# Ideality factor from a Gaussian barrier distribution that changes with bias

**Result under comment.** A Schottky contact on an n-type semiconductor has barriers $\Phi$ distributed as a Gaussian with mean $\Phi_m$ and variance $s^2$. If both vary linearly with the bias $V$,

$$\Phi_m=\Phi_{m0}+aV,\qquad s^2=s_0^2+bV,$$

then

$$\frac1n=1-a+\frac{qb}{2kT}.$$

If the distribution narrows under forward bias ($b<0$), $n$ rises on cooling.

**Conventions.** Barriers are written as voltages, so $q\Phi$ is an energy and $q>0$. Forward bias is $V>0$. The coefficient $a$ is a pure number and $b$ is a voltage. The abbreviation $\beta=q/(kT)$ has the unit of an inverse voltage.

## Comment 1. What is being averaged

The premises are these.

1. The contact consists of patches that conduct in parallel and do not influence one another. The full voltage $V$ drops across each patch, so there is no series resistance.
2. A patch with barrier $\Phi$ carries the thermionic emission current density
$$j(\Phi,V)=A^*T^2e^{-\beta\Phi}\left(e^{\beta V}-1\right),$$
with the same Richardson constant $A^*$ for all patches and biases.
3. At each bias considered, the fraction of the area with barriers between $\Phi$ and $\Phi+d\Phi$ is $p(\Phi)\,d\Phi$, where
$$p(\Phi)=\frac{1}{s\sqrt{2\pi}}\exp\left[-\frac{(\Phi-\Phi_m)^2}{2s^2}\right].$$
4. The parameters $\Phi_{m0}$, $s_0$, $a$ and $b$ do not depend on temperature, and $s_0^2+bV>0$ in the bias interval used.

Parallel currents add. The total current divided by the total area is therefore the area average of the current density:

$$J(V)=\int_{-\infty}^{\infty}p(\Phi)\,j(\Phi,V)\,d\Phi .$$

The average is taken over $e^{-\beta\Phi}$ and not over $\Phi$. This is why the variance enters the current at all.

## Comment 2. The integral, with the square completed

Put $\Phi=\Phi_m+sz$, so that $d\Phi=s\,dz$ and $z$ counts standard deviations from the mean. The factors that do not contain $z$ come out of the integral:

$$J=A^*T^2\left(e^{\beta V}-1\right)e^{-\beta\Phi_m}\,\frac{1}{\sqrt{2\pi}}\int_{-\infty}^{\infty}e^{-z^2/2-\beta sz}\,dz .$$

The exponent can be written as

$$-\frac{z^2}{2}-\beta sz=-\frac{(z+\beta s)^2}{2}+\frac{\beta^2s^2}{2}.$$

The shifted Gaussian integrates to $\sqrt{2\pi}$, and what remains is

$$J=A^*T^2\exp\left(-\beta\Phi_m+\frac{\beta^2s^2}{2}\right)\left(e^{\beta V}-1\right).$$

This has the form of the current of a uniform contact with the apparent barrier

$$\Phi_{ap}=\Phi_m-\frac{\beta s^2}{2}=\Phi_m-\frac{qs^2}{2kT}.$$

## Comment 3. Two barriers that are easily confused

The completed square also shows where the current flows. The share of the current carried at a given $z$ is proportional to $e^{-(z+\beta s)^2/2}$. This is a Gaussian of unit variance centred at $z=-\beta s$. The current-weighted mean barrier is therefore

$$\langle\Phi\rangle_J=\Phi_m-\beta s^2 .$$

It lies below $\Phi_m$ by twice the amount by which $\Phi_{ap}$ does. The two differ because $\Phi_{ap}$ also accounts for the small area that the low patches occupy. The quantity that fixes the size of the current is $\Phi_{ap}$. The quantity $\langle\Phi\rangle_J$ tells which patches carry it, and it returns in Comment 7.

## Comment 4. Inserting the bias dependence

The integral in Comment 2 was done at fixed $V$, so $\Phi_m$ and $s^2$ may now take their values at that bias:

$$\Phi_{ap}(V)=\Phi_{m0}+aV-\frac{\beta}{2}\left(s_0^2+bV\right)=\Phi_{ap}(0)+\left(a-\frac{\beta b}{2}\right)V,$$

with $\Phi_{ap}(0)=\Phi_{m0}-\beta s_0^2/2$. Next, factor the bias term as

$$e^{\beta V}-1=e^{\beta V}\left(1-e^{-\beta V}\right).$$

Collecting the exponents that are linear in $V$ gives

$$J=J_0\exp\left[\beta V\left(1-a+\frac{\beta b}{2}\right)\right]\left(1-e^{-\beta V}\right),\qquad J_0=A^*T^2e^{-\beta\Phi_{ap}(0)} .$$

The saturation current density $J_0$ contains the zero-bias parameters. The coefficients $a$ and $b$ appear in the exponent that multiplies $V$.

## Comment 5. Which definition of $n$ is meant

The ideality factor is defined here by

$$J=J_0\,e^{\beta V/n}\left(1-e^{-\beta V}\right),$$

or equivalently by

$$\frac1n=\frac1\beta\,\frac{d}{dV}\ln\frac{J}{1-e^{-\beta V}} .$$

Comparison with Comment 4 gives

$$\boxed{\;\frac1n=1-a+\frac{\beta b}{2}=1-a+\frac{qb}{2kT}\;}$$

The right side does not contain $V$. The logarithm of $J/(1-e^{-\beta V})$ is thus a straight line in $V$, and two points on it give the same $n$ as the derivative.

If $n$ is instead read from the slope of $\ln J$ itself, the factor $1-e^{-\beta V}$ contributes as well:

$$\frac1\beta\frac{d\ln J}{dV}=\frac1n+\frac{1}{e^{\beta V}-1}.$$

The extra term depends on bias and decays as $V$ grows. It has nothing to do with the barrier distribution.

Without the premise of linearity, the same differentiation gives

$$\frac{1}{n(V)}=1-\frac{d\Phi_m}{dV}+\frac{q}{2kT}\frac{d(s^2)}{dV}.$$

Linearity is what makes $n$ independent of bias.

## Comment 6. The sign of $b$ and the effect of cooling

Differentiate $1/n$ with respect to temperature at fixed $a$ and $b$:

$$\frac{d}{dT}\frac1n=-\frac{qb}{2kT^2}\quad\Rightarrow\quad\frac{dn}{dT}=-n^2\,\frac{d}{dT}\frac1n=n^2\,\frac{qb}{2kT^2}.$$

As long as $1/n>0$, three cases follow.

- For $b<0$, the derivative $dn/dT$ is negative and $n$ rises on cooling.
- For $b=0$, $n=1/(1-a)$ at all temperatures. A moving mean makes $n$ differ from 1 but gives it no temperature dependence.
- For $b>0$, $n$ falls on cooling.

The width $s_0$ is absent from these statements. A wide distribution with $a=b=0$ has $n=1$, although its apparent barrier still falls on cooling. The ideality factor measures how the distribution changes with bias, not how wide it is.

The condition $1/n>0$ sets a lower temperature limit. For $a<1$ and $b<0$ it reads

$$T>\theta,\qquad \theta=\frac{q|b|}{2k(1-a)} .$$

## Comment 7. Why narrowing raises $n$: the view of a single patch

This comment adds one premise: each patch keeps its own $z$ as the bias changes. Its barrier is then $\Phi=\Phi_m(V)+s(V)\,z$. From $s^2=s_0^2+bV$ follows $ds/dV=b/(2s)$, so

$$\frac{d\Phi}{dV}=a+\frac{b}{2s}\,z .$$

With $b<0$, patches below the mean ($z<0$) receive a positive contribution to their barrier shift. Narrowing lifts the low barriers towards the mean, and these are the barriers that carry the current.

Now differentiate the summed current. Each patch contributes $e^{-\beta\Phi}e^{\beta V}$ to $J/(1-e^{-\beta V})$, up to a constant factor. Its logarithmic derivative, divided by $\beta$, is $1-d\Phi/dV$. The logarithmic derivative of a sum is the average of the individual ones, weighted by current:

$$\frac1n=1-\left\langle\frac{d\Phi}{dV}\right\rangle_J=1-a-\frac{b}{2s}\langle z\rangle_J .$$

Comment 3 gives $\langle z\rangle_J=-\beta s$. The width $s$ cancels and the boxed result returns. The factor $1/2$ comes from $ds/dV=b/(2s)$. The factor $1/T$ comes from the current moving to lower patches on cooling, where narrowing lifts the barriers more strongly.

## Comment 8. Which plot is straight

The result is linear in $q/(2kT)$:

$$\frac1n-1=-a+b\,\frac{q}{2kT}.$$

The slope is $b$ and the intercept is $-a$. Two temperatures $T_1$ and $T_2$ suffice to find both:

$$b=\frac{2k}{q}\,\frac{1/n_1-1/n_2}{1/T_1-1/T_2},\qquad a=1-\frac1{n_1}+\frac{qb}{2kT_1}.$$

A plot of $nT$ against $T$ is not straight in this model if $b<0$. With $\theta$ from Comment 6, $1/n=(1-a)(1-\theta/T)$, and division gives

$$(1-a)\,nT=\frac{T^2}{T-\theta}=T+\theta+\frac{\theta^2}{T-\theta}.$$

The first two terms form a line of unit slope with offset $\theta$. The last term is positive and grows on cooling, so the curve bends upwards away from that line.

## Comment 9. The tail that the Gaussian should not have

The integral runs over all $\Phi$, including patches to which premise 2 cannot apply. Let $q\xi$ be the distance from the Fermi level to the conduction band edge in the neutral semiconductor. At forward bias $V$ the band bending under a patch is $\Phi-V-\xi$. A patch with $\Phi<V+\xi$ has no barrier left for electrons coming from the semiconductor.

The current-weighted Gaussian of Comment 3 gives the share of the model current assigned to such patches:

$$f=\frac12\,\mathrm{erfc}\left[\frac{\Phi_m-\beta s^2-V-\xi}{s\sqrt2}\right].$$

The numerator contains $\langle\Phi\rangle_J$, not $\Phi_m$. The mean barrier may lie far above $V+\xi$ while the patches that carry the current come close to it.

## Comment 10. Numbers for a model Pt/n-type Ga2O3 diode

Take a model diode of Pt on n-type Ga2O3 with these assumed parameters:

- mean barrier at zero bias $\Phi_{m0}=$ 1.4 V and standard deviation $s_0=$ 80 mV;
- bias coefficients $a=$ 0.02 and $b=$ −4 mV;
- Fermi level distance $\xi=$ 0.1 V.

The results are those of the model. The temperatures are 300 K and 200 K, and the forward bias runs from 0.3 V to 0.5 V.

**Conditions.** The variance would vanish at 1.60 V, above the bias interval. The limit $\theta$ is 23.7 K, below both temperatures. Evaluated at both ends of the bias interval and at both temperatures, the share $f$ is at most 3.1 × 10⁻¹⁷.

**Ideality factor.** At 300 K the term $qb/(2kT)$ is −0.0774, and at 200 K it is −0.116. The table compares the boxed formula with a direct numerical integration over the patches. For the latter, $J$ was integrated at the two end biases and $1/n$ taken from the slope of $\ln[J/(1-e^{-\beta V})]$.

| $T$ (K) | $\Phi_{ap}(0)$ (V) | $1/n$, formula | $1/n$, integration | $n$ |
|---|---|---|---|---|
| 300 | 1.276 | 0.9026 | 0.9026 | 1.108 |
| 200 | 1.214 | 0.8640 | 0.8640 | 1.157 |

Cooling raises $n$ from 1.108 to 1.157 and lowers the zero-bias apparent barrier. The first change comes from $b$, the second from $s_0^2$.

The plot below shows $n$ from the boxed formula against temperature, with $a=$ 0.02 held fixed, for the model value $b=$ −4 mV, for $b=0$ and for $b=$ 4 mV. On cooling, $n$ rises if the distribution narrows under forward bias, stays constant if its width is fixed, and falls if it widens.

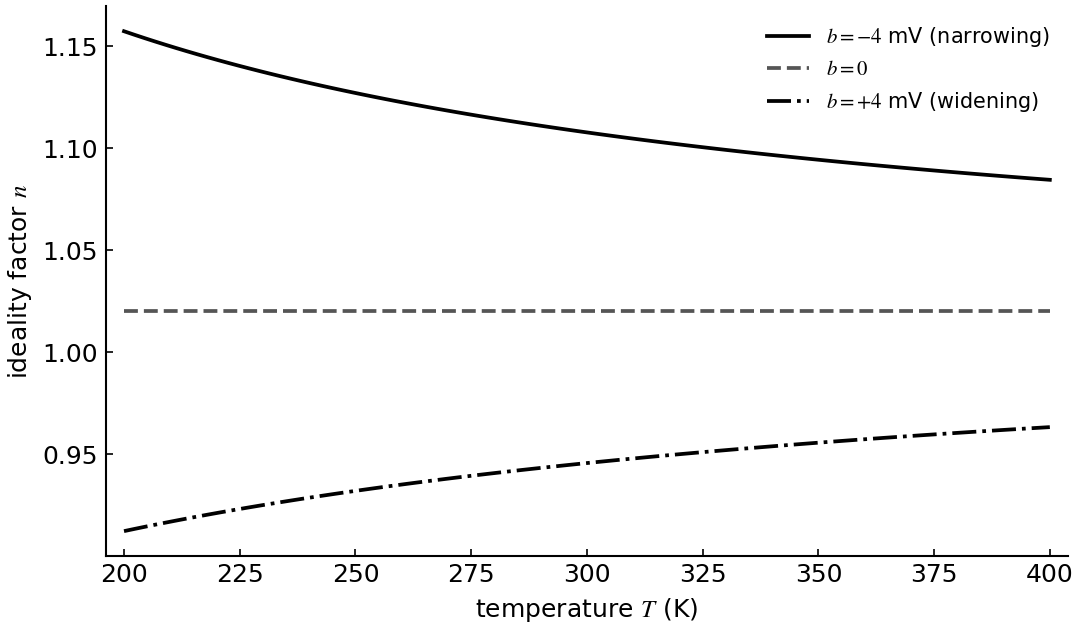

**The patches behind it.** At 0.5 V the current-weighted mean barrier lies 2.57 standard deviations below $\Phi_m$ at 300 K and 3.85 at 200 K. The colder diode draws its current from lower patches, whose barriers rise faster with bias.

**The way back.** Inserting the two integrated values of $1/n$ into the formulas of Comment 8 returns $b=$ −4.00 mV and $a=$ 0.0200, the parameters that were put in.